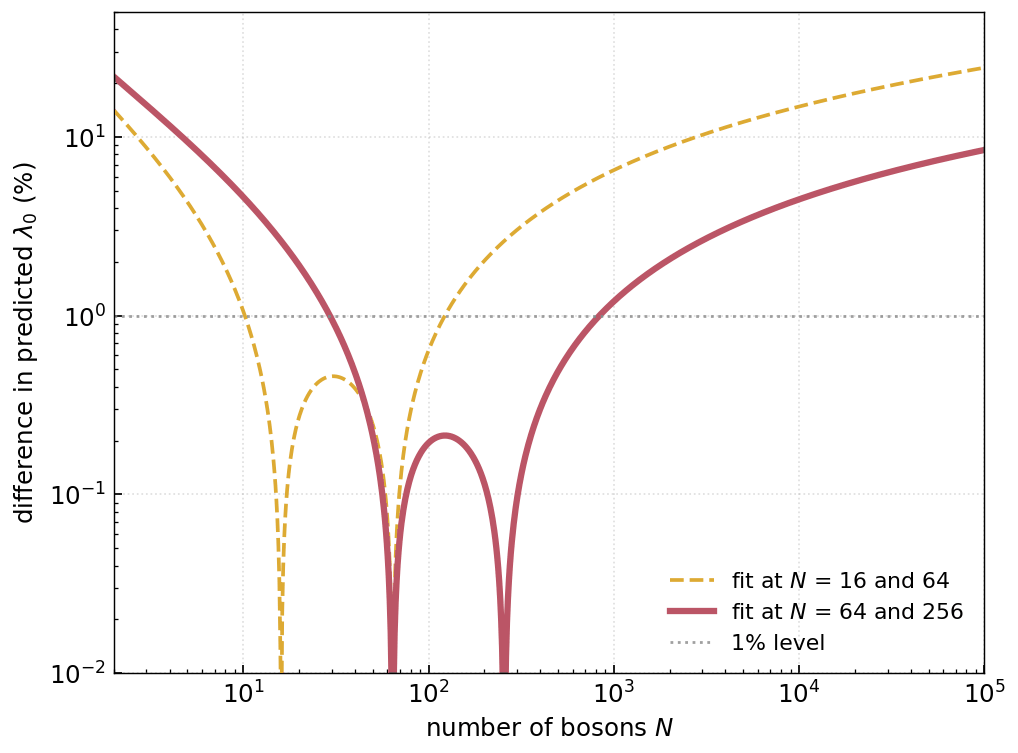

For impenetrable bosons on a ring at zero temperature, the lowest natural orbital holds $\lambda_0\simeq A\sqrt N-|b|$ particles, with $A=1.543$ and $|b|=0.572$. A pure power law fitted at two sizes gives an exponent slightly above ½. Which description survives a third size?

Fit at $N_1$ and $4N_1$, and put $t=\sqrt{N/N_1}$. To first order in $|b|/(A\sqrt{N_1})$, $\ln\lambda_0$ contains $-|b|/(A\sqrt{N_1}\,t)$, while the fit replaces this term by its chord in $\ln t$. The relative excess of the power law is therefore

$$\delta(t)=\frac{|b|}{A\sqrt{N_1}}\left(\frac1t-1+\tfrac12\log_2 t\right).$$

The bracket is $\tfrac12$ at $t=\tfrac12$ but only $\tfrac14$ at $t=4$. One factor of four below the fitted pair should thus separate the laws twice as well as one factor of four above it.

Test this on the solid curve, at $N=16$ and just past $10^3$: the readings do stand close to 2:1.

So compute $\lambda_0$ at $N=16$ first, with an error well below the height read there. A power-law advocate may blame small-$N$ corrections; the reply is a run to the right of the solid curve's last crossing with the dotted line, accurate to a few tenths of a percent. The curves assume the two-term formula: they set the precision needed, and the new $\lambda_0$ gives the verdict.